\section*{The spin, the gate and the resistor}

An electron spin in a Si/SiGe quantum dot sits in a static magnetic field along $z$. A micromagnet adds a field $B_x$ that varies with position, and the plunger gate moves the dot along that gradient. A voltage fluctuation on the gate is therefore a transverse magnetic fluctuation for the spin. The Hamiltonian is
\begin{equation}
H=\frac{\hbar\omega_Z}{2}\,\sigma_z+\frac{\eta V}{2}\,\sigma_x+H_{\rm line},
\qquad
\eta=g\mu_B\,\frac{dB_x}{dx}\,\frac{dx}{dV}.
\label{eq:H}
\end{equation}

Conventions: $\omega_Z>0$, so $\sigma_z=+1$ is the upper level. $V$ is the deviation of the gate voltage from its mean, and $\eta$ is an energy per volt, which is a charge. The line presents a resistance $R$ to the gate and is in equilibrium at temperature $T$. The relaxation time $T_1$ is defined by exponential approach of $\langle\sigma_z\rangle$ to its steady value. The result to be derived twice is
\begin{equation}
\boxed{\;\frac1{T_1}=\frac{\eta^2\omega_Z R}{2\hbar}\coth\frac{\hbar\omega_Z}{2kT}\;}
\label{eq:result}
\end{equation}

\textbf{Predict first.} If the micromagnet gradient doubles, what happens to $T_1$?

\textit{Answer.} $\eta$ doubles, and the rate contains $\eta^2$, so $T_1$ falls to one quarter.

\section*{Route 1: transition rates and dissipated power}

\subsection*{Step 1. Rates from a voltage spectrum}

Let the line have energy states $n$ with thermal populations $p_n$. Let $V(t)$ evolve under $H_{\rm line}$ alone, and define
\begin{equation}
S(\omega)=\int_{-\infty}^{\infty}\!dt\,e^{i\omega t}\langle V(t)V(0)\rangle
=2\pi\hbar\sum_{n,m}p_n|V_{mn}|^2\,\delta(E_m-E_n-\hbar\omega).
\label{eq:S}
\end{equation}
For $\omega>0$, the line gains energy $\hbar\omega$ in each term.

\textbf{Predict.} Which of $S(\omega_Z)$ and $S(-\omega_Z)$ governs the downward spin flip?

\textit{Answer.} A falling spin gives energy to the line, so it is $S(\omega_Z)$. The matrix element of $\sigma_x/2$ between the spin states is $1/2$, and Fermi's golden rule gives
\begin{equation}
\Gamma_\downarrow=\frac{2\pi}{\hbar}\frac{\eta^2}{4}\sum_{n,m}p_n|V_{mn}|^2\delta(E_m-E_n-\hbar\omega_Z)
=\frac{\eta^2}{4\hbar^2}S(\omega_Z),
\qquad
\Gamma_\uparrow=\frac{\eta^2}{4\hbar^2}S(-\omega_Z).
\label{eq:rates}
\end{equation}

The upper population loses $\Gamma_\downarrow P_+$ and gains $\Gamma_\uparrow P_-$ per unit time. With $P_++P_-=1$ and $\langle\sigma_z\rangle=P_+-P_-$,
\begin{equation}
\frac{d\langle\sigma_z\rangle}{dt}=-(\Gamma_\downarrow+\Gamma_\uparrow)\langle\sigma_z\rangle-(\Gamma_\downarrow-\Gamma_\uparrow).
\label{eq:pop}
\end{equation}
Hence $1/T_1=\Gamma_\downarrow+\Gamma_\uparrow$. Two facts about the line will now fix the two spectral values.

\subsection*{Step 2. The difference is set by Ohm's law}

Replace the spin for a moment by a prescribed classical charge $q(t)=q_0\cos\omega t$ with coupling $qV$. The drive supplies the power $\langle\partial H/\partial t\rangle=\dot q\langle V\rangle$. A current $I$ entering the line at voltage $\langle V\rangle$ supplies $I\langle V\rangle$, so the drive is a current source with $I=\dot q$.

\textbf{Predict.} What mean power does the resistance absorb?

\textit{Answer.} The current amplitude is $\omega q_0$, so the mean power is $R\omega^2q_0^2/2$. The same power follows from the golden rule. Each of the two exponentials in $q_0\cos\omega t$ has amplitude $q_0/2$, one raising the line's energy and the other lowering it:
\begin{equation}
\hbar\omega\,\frac{q_0^2}{4\hbar^2}\bigl[S(\omega)-S(-\omega)\bigr]=\frac{R\omega^2q_0^2}{2}
\quad\Longrightarrow\quad
S(\omega)-S(-\omega)=2\hbar\omega R.
\label{eq:diff}
\end{equation}

\subsection*{Step 3. The ratio is set by temperature}

Interchanging $n$ and $m$ in \eqref{eq:S} turns $S(-\omega)$ into the sum for $S(\omega)$ with $p_m$ in place of $p_n$. On the support of the delta function, $p_m=p_ne^{-\hbar\omega/kT}$. Therefore
\begin{equation}
S(-\omega)=e^{-\hbar\omega/kT}S(\omega).
\label{eq:db}
\end{equation}

\textbf{Predict.} Solve \eqref{eq:diff} and \eqref{eq:db} for the sum $S(\omega)+S(-\omega)$ before reading on.

\textit{Answer.}
\begin{equation}
S(\omega)=\frac{2\hbar\omega R}{1-e^{-\hbar\omega/kT}},
\qquad
S(\omega)+S(-\omega)=2\hbar\omega R\,\frac{1+e^{-\hbar\omega/kT}}{1-e^{-\hbar\omega/kT}}
=2\hbar\omega R\coth\frac{\hbar\omega}{2kT}.
\label{eq:sum}
\end{equation}
Multiplication by $\eta^2/4\hbar^2$ at $\omega=\omega_Z$ gives \eqref{eq:result}.

\section*{Route 2: waves on a line and the spin's equation of motion}

This route uses neither the golden rule nor the spectrum found above. It models the resistance as a lossless, semi-infinite transmission line and follows the spin operators in time.

\subsection*{Step 1. The voltage at the gate}

Let the line have inductance $L'$ and capacitance $C'$ per length, wave speed $v=1/\sqrt{L'C'}$ and characteristic impedance $R=\sqrt{L'/C'}$. At the gate end, an incoming wave $V_{\rm in}$ and an outgoing wave $V_{\rm out}$ satisfy
\begin{equation}
V=V_{\rm in}+V_{\rm out},\qquad I=\frac{V_{\rm out}-V_{\rm in}}{R}.
\end{equation}
The spin couples to $V$ through the charge operator $q=\eta\sigma_x/2$, which sends the current $I=\dot q$ into the line. Elimination of $V_{\rm out}$ gives
\begin{equation}
V=V_0+R\dot q,\qquad V_0=2V_{\rm in}.
\label{eq:split}
\end{equation}
The first part is the noise of the undisturbed line at an open end. The second is the reaction of the line to the spin.

\subsection*{Step 2. The equations of motion}

From $\dot\sigma_j=(i/\hbar)[H,\sigma_j]$,
\begin{equation}
\dot\sigma_x=-\omega_Z\sigma_y,\qquad
\dot\sigma_y=\omega_Z\sigma_x-\frac{\eta}{\hbar}V\sigma_z,\qquad
\dot\sigma_z=\frac{\eta}{\hbar}V\sigma_y.
\label{eq:heis}
\end{equation}
The full $V$ is a line variable and commutes with the spin operators at equal times. Its two parts need not do so separately. Write each product as half an anticommutator before inserting \eqref{eq:split}.

\textbf{Predict.} Does the reaction term produce decay proportional to $\sigma_z$, or a constant drift?

\textit{Answer.} Since $\dot q=-\eta\omega_Z\sigma_y/2$ and $\sigma_y^2=1$, its contribution is a constant:
\begin{equation}
\left.\dot\sigma_z\right|_{\rm reaction}
=\frac{\eta}{\hbar}\,\frac12\{R\dot q,\sigma_y\}
=-\frac{\eta^2\omega_ZR}{2\hbar}.
\label{eq:drift}
\end{equation}
In the equation for $\sigma_y$, the reaction term contains $\{\sigma_y,\sigma_z\}=0$ and drops out. The decay must come from $V_0$.

\subsection*{Step 3. The noise acts twice}

Start with spin and line uncorrelated. The freely precessing part of $\sigma_y$ then contributes nothing to the mean, because $\langle V_0\rangle=0$. The part driven by the noise is
\begin{equation}
\delta\sigma_y(t)=-\frac{\eta}{\hbar}\int_0^t\!ds\,\cos(\omega_Zs)\,
\frac12\{V_0(t-s),\sigma_z(t-s)\}.
\end{equation}
Insert this in the equation for $\sigma_z$. To order $\eta^2$, $\sigma_z(t-s)$ may be replaced by $\sigma_z(t)$ and the averages over spin and line factorise. For times long compared with the memory of the noise, the upper limit becomes infinity:
\begin{equation}
\left.\frac{d\langle\sigma_z\rangle}{dt}\right|_{\rm noise}
=-\frac{\langle\sigma_z\rangle}{T_1},\qquad
\frac1{T_1}=\frac{\eta^2}{\hbar^2}\int_0^\infty\!ds\,C(s)\cos\omega_Zs,
\label{eq:time}
\end{equation}
with $C(s)=\frac12\langle\{V_0(s),V_0(0)\}\rangle$.

\subsection*{Step 4. Count the modes of the line}

Give the line a large length $\ell$ with open ends. Its voltage modes are $A_n\cos(k_nx)\cos(\omega_nt+\varphi_n)$, with $k_n=n\pi/\ell$ and spacing $\Delta\omega=\pi v/\ell$. The mean electrical energy of a mode is $C'\ell\langle A_n^2\rangle/8$. It equals half of the mode's thermal energy
\begin{equation}
E(\omega_n)=\frac{\hbar\omega_n}{2}\coth\frac{\hbar\omega_n}{2kT}.
\end{equation}
Hence $\langle A_n^2\rangle=4E(\omega_n)/(C'\ell)$. For a harmonic oscillator the symmetrised quantum correlation is its mean square times $\cos\omega_ns$, and the mean square at the gate is $\langle A_n^2\rangle/2$.

\textbf{Predict.} When the sum over modes becomes an integral, which property of the line survives?

\textit{Answer.} The length cancels, and $1/(vC')=R$ remains:
\begin{equation}
C(s)=\sum_n\frac{2E(\omega_n)}{C'\ell}\cos\omega_ns
\;\longrightarrow\;
\frac{R}{\pi}\int_0^\infty\!d\omega\,\hbar\omega
\coth\frac{\hbar\omega}{2kT}\,\cos\omega s.
\label{eq:C}
\end{equation}
This integral is understood with a smooth high-frequency cutoff, moved to infinity after the integral over $s$. The inverse cosine transform then gives
\begin{equation}
\int_0^\infty\!ds\,C(s)\cos\omega_Zs
=\frac{\hbar\omega_ZR}{2}\coth\frac{\hbar\omega_Z}{2kT}.
\end{equation}
With \eqref{eq:time}, this is again \eqref{eq:result}.

\textbf{Predict.} Add the drift \eqref{eq:drift}. Where does the spin polarisation settle?

\textit{Answer.} The full equation is
\begin{equation}
\frac{d\langle\sigma_z\rangle}{dt}
=-\frac{\langle\sigma_z\rangle}{T_1}-\frac{\eta^2\omega_ZR}{2\hbar},
\qquad
\langle\sigma_z\rangle_\infty=-\tanh\frac{\hbar\omega_Z}{2kT}.
\end{equation}
The steady value is the Boltzmann polarisation at the temperature of the line.

\section*{A plunger line attenuated at 4 K}

Take a lossless coaxial line from the gate to a matched attenuator at 4 K. The model assumes that all noise reaching the gate originates there. The line then presents its characteristic impedance, assumed to be 50 $\Omega$, as a resistance at the attenuator temperature.

The static field is 0.5 T. The other assumed parameters are $g=2$, a transverse gradient of 1 mT/nm and a dot displacement of 20 nm/V. They give
\begin{equation}
\frac{\eta}{h}=0.560\ \mathrm{MHz/mV},\qquad
\frac{\omega_Z}{2\pi}=14.0\ \mathrm{GHz},\qquad
\frac{\hbar\omega_Z}{kT}=0.168.
\end{equation}
Equation \eqref{eq:result} then yields
\begin{equation}
\frac1{T_1}=0.0342\ \mathrm{s^{-1}},\qquad
T_1=29.2\ \mathrm{s}.
\end{equation}
This is the contribution of the model's gate line to relaxation.

\textbf{Predict.} Move the attenuator to 0.1 K and leave everything else unchanged. Does $T_1$ grow in proportion to $1/T$?

\textit{Answer.} It grows by a factor of 11.9, while the temperature falls by a factor of 40. The new value is $T_1=348$ s. The two limits of \eqref{eq:result} explain the difference:
\begin{equation}
\frac1{T_1}\to\frac{\eta^2RkT}{\hbar^2}\quad(kT\gg\hbar\omega_Z),
\qquad
\frac1{T_1}\to\frac{\eta^2\omega_ZR}{2\hbar}\quad(kT\ll\hbar\omega_Z).
\end{equation}
In the second limit the upward rate vanishes, but the spin can still emit energy into the resistor.

Cooling the attenuator lowers the relaxation rate in proportion to $T$ at first, but the rate then levels off at a floor set by emission. The plot shows \eqref{eq:result} and its two limits against the attenuator temperature, with the field held at 0.5 T, the resistance at 50 $\Omega$ and the other parameters as in the example. The limits cross at $T=\hbar\omega_Z/2k=0.336$ K, where the full rate lies above both.

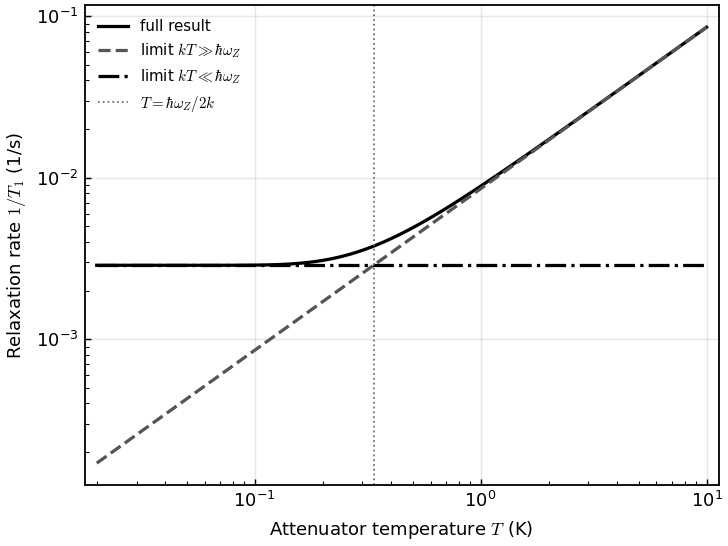

\section*{What each route assumes}

\textbf{Both routes} assume that the spin is a two-level system, with the electron remaining in one orbital and valley state. The dot displacement is linear in $V$ and follows it without delay. The noise couples through $\sigma_x$ alone, the line is in thermal equilibrium, and the coupling is treated to order $\eta^2$. In the example, the relaxation rate is less than one millionth of both $\omega_Z$ and $kT/\hbar$.

\textbf{Route 1} assumes the golden rule, a linear response to the driving current, and thermal populations of the line states. It needs no model of the resistor's interior. The power argument uses the real part of the impedance at $\omega_Z$, so a different linear network at one temperature is treated by replacing $R$ with $\operatorname{Re}Z(\omega_Z)$.

\textbf{Route 2} assumes a uniform line whose modes are harmonic oscillators, an initially uncorrelated spin and line, and a noise memory short compared with $T_1$. In return, it separates the two roles of the line: symmetrised voltage noise sets $T_1$, while the reaction to the spin sets the final polarisation together with that noise.

\textbf{Last prediction.} Let the gate have a capacitance $C_g$ to ground, in parallel with $R$. How does the relaxation rate change?

\textit{Answer.} Route 1 asks for the real part of the parallel impedance:
\begin{equation}
\operatorname{Re}Z(\omega_Z)
=\operatorname{Re}\frac{1}{1/R+i\omega_ZC_g}
=\frac{R}{1+(\omega_ZRC_g)^2}.
\end{equation}
The capacitance lowers the rate by the factor $1+(\omega_ZRC_g)^2$. Equation \eqref{eq:result} is recovered when $\omega_ZRC_g\to0$.